Dear colleague,

Three transport coefficients of a conductor, its Seebeck coefficient $S$, its Peltier coefficient $\Pi$ and its Thomson coefficient $\tau$, are tied together by the Kelvin relations

$$\Pi = TS, \qquad \tau = T\,\frac{dS}{dT}.$$

I shall derive the first from microscopic reversibility and the second from the first together with energy conservation. Then I shall apply both to a model of a bar of n-type silicon.

## Premises and conventions

1. The conductor is an isotropic solid at rest with one species of mobile carrier, of charge $q$. For electrons $q=-e$ with $e>0$. The particle flux is $\mathbf J_N$ and the current density is $\mathbf j=q\mathbf J_N$.
2. Each small volume is in local equilibrium, with absolute temperature $T$ and electrochemical potential $\bar\mu$. Both $\bar\mu$ and the energy density $u$ include the energy of the carriers in a static electric potential. With carrier density $n$ and entropy density $s$, the Gibbs relation is $T\,ds=du-\bar\mu\,dn$.
3. Carriers and energy are conserved: $\partial_t n+\nabla\cdot\mathbf J_N=0$ and $\partial_t u+\nabla\cdot\mathbf J_U=0$, where $\mathbf J_U$ is the energy flux.
4. The fluxes are linear in the local gradients, with coefficients that depend on the local temperature and composition.
5. The microscopic motion is invariant under time reversal, with no magnetic field and no magnetic order. Small equilibrium fluctuations relax, on average, by the same linear laws as imposed disturbances (Onsager's regression hypothesis).

I define the voltage, the driving field and the heat flux by

$$V=\frac{\bar\mu}{q},\qquad \mathbf E=-\nabla V,\qquad \mathbf J_q=\mathbf J_U-\bar\mu\,\mathbf J_N. \tag{1}$$

Thus $\mathbf E$ contains the gradient of the chemical potential as well as the electrostatic field. Your voltmeter, with both terminals of one metal at one temperature, reads a difference of $V$.

## Entropy production

The entropy balance tells us which force belongs to which flux. Inserting the conservation laws into the Gibbs relation gives

$$\partial_t s=-\frac1T\nabla\cdot\mathbf J_U+\frac{\bar\mu}{T}\nabla\cdot\mathbf J_N .$$

By the product rule this is

$$\partial_t s+\nabla\cdot\frac{\mathbf J_q}{T}=\mathbf J_U\cdot\nabla\frac1T-\mathbf J_N\cdot\nabla\frac{\bar\mu}{T}\equiv\sigma .$$

The entropy flux is therefore $\mathbf J_q/T$, and $\sigma$ is the entropy produced per unit volume and time. Expanding $\nabla(\bar\mu/T)=\bar\mu\nabla(1/T)+\nabla\bar\mu/T$ and using (1), we obtain

$$\sigma=\mathbf j\cdot\frac{\mathbf E}{T}+\mathbf J_q\cdot\nabla\frac1T. \tag{2}$$

The force conjugate to $\mathbf j$ is $\mathbf E/T$, and that conjugate to $\mathbf J_q$ is $\nabla(1/T)$. By linearity and isotropy there are four scalar coefficients:

$$\mathbf j=L_{11}\frac{\mathbf E}{T}+L_{12}\nabla\frac1T,\qquad \mathbf J_q=L_{21}\frac{\mathbf E}{T}+L_{22}\nabla\frac1T. \tag{3}$$

## Onsager symmetry

Consider an isolated pair of cells joined by a short link of the material, of length $h$ and cross-section $A_0$. In equilibrium they share a temperature and an electrochemical potential $\bar\mu_0$. Let a fluctuation move $N$ carriers and an energy $U$ from the first cell to the second, and set $a_1=qN$ and $a_2=U-\bar\mu_0N$. With $\Delta$ denoting the value in the second cell minus that in the first, the total entropy $\Sigma$ changes by

$$d\Sigma=\Delta\!\left(\frac1T\right)dU-\Delta\!\left(\frac{\bar\mu}{T}\right)dN=-\frac{\Delta V}{T}\,da_1+\Delta\!\left(\frac1T\right)da_2 ,$$

where the last form holds to first order in the differences. The forces $X_i=\partial\Sigma/\partial a_i$ are thus $h$ times the forces in (2), while the rates $\dot a_i$ are $A_0$ times the fluxes. Equation (3) becomes $\dot a=\Lambda X$ with $\Lambda=(A_0/h)L$.

Near its maximum the entropy is $\Sigma=\Sigma_0-\tfrac12a^{\mathsf T}Ga$, with $G$ symmetric and positive definite, so $X=-Ga$. Einstein's fluctuation formula, with probability proportional to $e^{\Sigma/k_B}$, makes $a$ Gaussian with covariance $k_BG^{-1}$. By the regression hypothesis a fluctuation $a(0)$ decays on average as $e^{-\Lambda Gt}a(0)$. For $t>0$ the correlation matrix $C_{ik}(t)=\langle a_i(t)a_k(0)\rangle$ is then

$$C(t)=k_B\,e^{-\Lambda Gt}G^{-1}=k_BG^{-1}-k_B\Lambda t+O(t^2).$$

Charge and energy are even under time reversal, so $\langle a_i(t)a_k(0)\rangle=\langle a_i(-t)a_k(0)\rangle$. Equilibrium is stationary, so we may shift both times by $t$, which turns the right side into $C_{ki}(t)$. Hence $C(t)$ is symmetric. Its term linear in $t$ must be symmetric too, and

$$L_{12}=L_{21}. \tag{4}$$

## The first Kelvin relation

Your controls are the current and the temperature gradient, so I rewrite (3) in these variables. With $\nabla(1/T)=-\nabla T/T^2$, solve the first equation for $\mathbf E$ and substitute the result into the second:

$$\mathbf E=\rho\,\mathbf j+S\,\nabla T,\qquad \mathbf J_q=\Pi\,\mathbf j-\kappa\,\nabla T, \tag{5}$$

$$\rho=\frac{T}{L_{11}},\quad S=\frac{L_{12}}{TL_{11}},\quad \Pi=\frac{L_{21}}{L_{11}},\quad \kappa=\frac{L_{11}L_{22}-L_{12}L_{21}}{T^2L_{11}} .$$

Here $\rho$ is the isothermal resistivity and $\kappa$ the thermal conductivity at zero current. Comparing $S$ with $\Pi$ and using (4) gives

$$\boxed{\Pi=TS.} \tag{6}$$

At uniform temperature the entropy flux is now $S\mathbf j$, so $S$ is the entropy carried per unit charge.

To see what the symmetry adds to the second law, insert (5) into (2):

$$\sigma=\frac{\rho j^2}{T}+\frac{\kappa|\nabla T|^2}{T^2}+\left(S-\frac{\Pi}{T}\right)\frac{\mathbf j\cdot\nabla T}{T}.$$

For positive $\rho$ and $\kappa$, the condition $\sigma\ge0$ amounts to the inequality $(S-\Pi/T)^2\le4\rho\kappa/T$. Relation (6) is stronger: it removes the cross term, leaving Joule heating and heat conduction as the sources of entropy.

## The second Kelvin relation

In a steady state $\nabla\cdot\mathbf j=0$ and $\nabla\cdot\mathbf J_U=0$. The definitions (1) then give

$$\nabla\cdot\mathbf J_q=-\mathbf J_N\cdot\nabla\bar\mu=\mathbf j\cdot\mathbf E .$$

Substituting (5) on both sides, we find

$$w\equiv-\nabla\cdot(\kappa\nabla T)=\rho j^2+S\,\mathbf j\cdot\nabla T-\mathbf j\cdot\nabla\Pi .$$

The quantity $w$ is the heat per unit volume and time that conduction carries away, counted positive when heat is released. In a homogeneous material $\Pi$ varies through the temperature, $\nabla\Pi=(d\Pi/dT)\nabla T$, and so

$$w=\rho j^2-\tau\,\mathbf j\cdot\nabla T,\qquad \tau\equiv\frac{d\Pi}{dT}-S. \tag{7}$$

The second term of $w$ is the Thomson heat. With this sign convention, a material with positive $\tau$ absorbs heat when the current runs from cold to hot. Equation (7) follows from energy conservation without use of (4). Now (6) gives $d\Pi/dT=S+T\,dS/dT$, and therefore

$$\boxed{\tau=T\,\frac{dS}{dT}.} \tag{8}$$

## What you can compare

Let a current $I$ cross from material A into material B through a contact without electrical or thermal resistance, so that $\bar\mu$ and $T$ are continuous. The normal components of $\mathbf J_N$ and $\mathbf J_U$ are continuous by conservation, and hence so is that of $\mathbf J_q$. The jump in $\Pi\mathbf j$ must be balanced by conduction, so the contact releases the Peltier heat

$$\dot Q=(\Pi_A-\Pi_B)\,I. \tag{9}$$

Next take a sample A with ends at $T_1$ and $T_2$, joined to your voltmeter by leads of B. Integrating (5) around the open circuit gives the voltage of the lead from the $T_2$ end relative to the other:

$$\mathcal V=-\int_{T_1}^{T_2}(S_A-S_B)\,dT. \tag{10}$$

At fixed $T_1$, relations (6) and (8) give $\Pi_A-\Pi_B=-T_2\,d\mathcal V/dT_2$ and $\tau_A-\tau_B=-T_2\,d^2\mathcal V/dT_2^2$, both at temperature $T_2$. One voltage curve thus predicts two calorimetric measurements.

Equations (9) and (10) involve differences between two materials, whereas the Thomson heat belongs to one. Integrating (8) from a reference temperature $T_0$ yields

$$S(T)=S(T_0)+\int_{T_0}^{T}\frac{\tau(T')}{T'}\,dT'. \tag{11}$$

The Kelvin relations leave the constant open, because adding $c$ to $S$ and $cT$ to $\Pi$ preserves both. If we add the premise that the entropy carried per charge vanishes as $T\to0$, and that $S$ is continuously differentiable at all temperatures between, then

$$S(T)=\int_0^T\frac{\tau(T')}{T'}\,dT'. \tag{12}$$

## Illustration: n-type silicon

I model silicon doped with 10¹⁷ donors per cm³ as a nondegenerate electron gas in an isotropic parabolic band. The donors are assumed fully ionised and holes absent, so $n$ is fixed. The relaxation time is assumed to be $t_r=t_0(T)\,\varepsilon^r$, where $\varepsilon$ is the kinetic energy. The scatterers are taken to be in local equilibrium, and the lattice adds a term $-\kappa_L\nabla T$ to the heat flux.

Let $\zeta$ be $\bar\mu$ measured from the band edge. The local distribution is $f_0=e^{(\zeta-\varepsilon)/k_BT}$, so $n=N_ce^{\zeta/k_BT}$, with an effective density of states $N_c\propto T^{3/2}$. For electrons of velocity $\mathbf v$, the linearised Boltzmann equation in relaxation-time form gives

$$f-f_0=t_r\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\mathbf v\cdot\left[q\mathbf E-(\varepsilon-\zeta)\frac{\nabla T}{T}\right].$$

Each electron carries charge $q$ and heat $\varepsilon-\zeta$. Summing over states with density $D(\varepsilon)\propto\varepsilon^{1/2}$, we get

$$\mathbf j=q^2K_0\mathbf E-qK_1\frac{\nabla T}{T},\qquad \mathbf J_q=qK_1\mathbf E-K_2\frac{\nabla T}{T}-\kappa_L\nabla T,$$

$$K_m=\int_0^\infty D\,\frac{v^2}{3}\,t_r\left(-\frac{\partial f_0}{\partial\varepsilon}\right)(\varepsilon-\zeta)^m\,d\varepsilon .$$

Comparison with (5) gives $S=K_1/(qTK_0)$ and $\Pi=K_1/(qK_0)$, so the model satisfies (6). The weight in $K_m$ is proportional to $\varepsilon^{r+3/2}e^{-\varepsilon/k_BT}$, and for $r>-5/2$ its mean energy is $(r+\tfrac52)k_BT$. With $q=-e$, and with (8) for the second formula,

$$S=-\frac{k_B}{e}\left[r+\frac52+\ln\frac{N_c(T)}{n}\right],\qquad \tau=-\frac32\,\frac{k_B}{e}. \tag{13}$$

A constant $\tau$ makes the integral in (12) diverge, and the premise $n\ll N_c$ cannot hold down to $T=0$ at fixed $n$. For this model we therefore use (11).

At $T_0=$ 300 K I assume $N_c=$ 3 × 10¹⁹ cm⁻³ and $r=$ −0.5, so that $n/N_c=$ 0.0033. I also assume a temperature-independent mobility $\mu_e=$ 800 cm²/(V s), which gives $\rho=1/(en\mu_e)=$ 0.0780 Ω cm. For $\kappa$ I take the compiled value for silicon, 130 W/(m K) (Ioffe Institute, temperature not stated), and assume that it holds throughout the doped bar. The results that follow are the model's. At $T_0$ they are

- $S=$ −0.664 mV/K,
- $\Pi=$ −199 mV,
- $\tau=$ −0.129 mV/K.

Give the bar a length $\ell=$ 10 mm, a cross-section $A=$ 1 mm² and insulated sides. Hold the end $x=0$ at $T_1=$ 290 K and the end $x=\ell$ at $T_2=$ 310 K, and write $\Delta T=T_2-T_1$. Assume ideal contacts and leads with $S=0$. Since $S=d\Pi/dT-\tau$, equation (10) gives an open-circuit voltage $\mathcal V=\Pi(T_1)-\Pi(T_2)+\tau\Delta T=$ 13.3 mV.

Now drive $I=jA=$ 20 mA from the cold end to the hot end. Equations (7) and (9) give these rates of heat release:

| Source | Expression | Heat released (mW) |
|---|---|---|
| Peltier, cold contact | $-\Pi(T_1)I$ | 3.825 |
| Peltier, hot contact | $\Pi(T_2)I$ | -4.142 |
| Thomson, whole bar | $-\tau I\Delta T$ | 0.052 |
| Joule, whole bar | $\rho\ell I^2/A$ | 3.121 |

Their sum, 2.855 mW, equals the electrical input $I[V(0)-V(\ell)]=\rho\ell I^2/A-I\mathcal V$.

You can isolate the Thomson term with a thermometer at the middle of the bar. With constant $\rho$, $\kappa$ and $\tau$, equation (7) reads $\kappa\,d^2T/dx^2=\tau j\,dT/dx-\rho j^2$. Its solution with the given end temperatures is

$$T(x)=T_1+\frac{\rho j}{\tau}x+\left(\Delta T-\frac{\rho j\ell}{\tau}\right)\frac{e^{px/\ell}-1}{e^p-1},\qquad p=\frac{\tau j\ell}{\kappa}.$$

At $x=\ell/2$ the last fraction equals $\tfrac12[1-\tanh(p/4)]$, so

$$T(\ell/2)=\frac{T_1+T_2}{2}+\frac{\rho j\ell}{2\tau}\tanh\frac p4-\frac{\Delta T}{2}\tanh\frac p4 .$$

The second term is even in the current and amounts to 30.0 mK. The third is odd, so half the change in your reading on reversing the current is

$$\delta T=\frac{T(\ell/2)\big|_{I}-T(\ell/2)\big|_{-I}}{2}=-\frac{\Delta T}{2}\tanh\frac{\tau j\ell}{4\kappa},$$

which is independent of $\rho$ and here equals 0.497 mK. From that reading you recover $\tau=-(4\kappa/j\ell)\,\operatorname{artanh}(2\,\delta T/\Delta T)$, and (11) then predicts that the Seebeck coefficients at the two ends differ by $S(T_2)-S(T_1)=\tau\ln(T_2/T_1)=$ −0.00862 mV/K.

The shift of the midpoint temperature from $(T_1+T_2)/2$ is plotted against the current as its even (Joule) and odd (Thomson) terms, for the same bar with $\Delta T=$ 20 K. Since $|p|\ll1$ throughout, the Joule term grows as $I^2$ and the Thomson term as $I$, and they cross at $I=|\tau|\Delta T A/(\rho\ell)=$ 0.33 mA. At 20 mA the Joule term is about 60 times the larger, which is why you need to reverse the current to isolate $\delta T$.

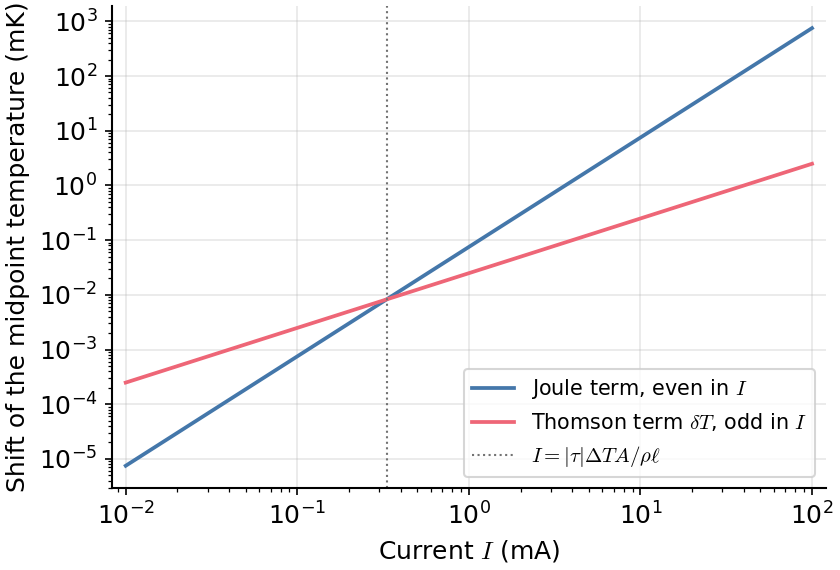

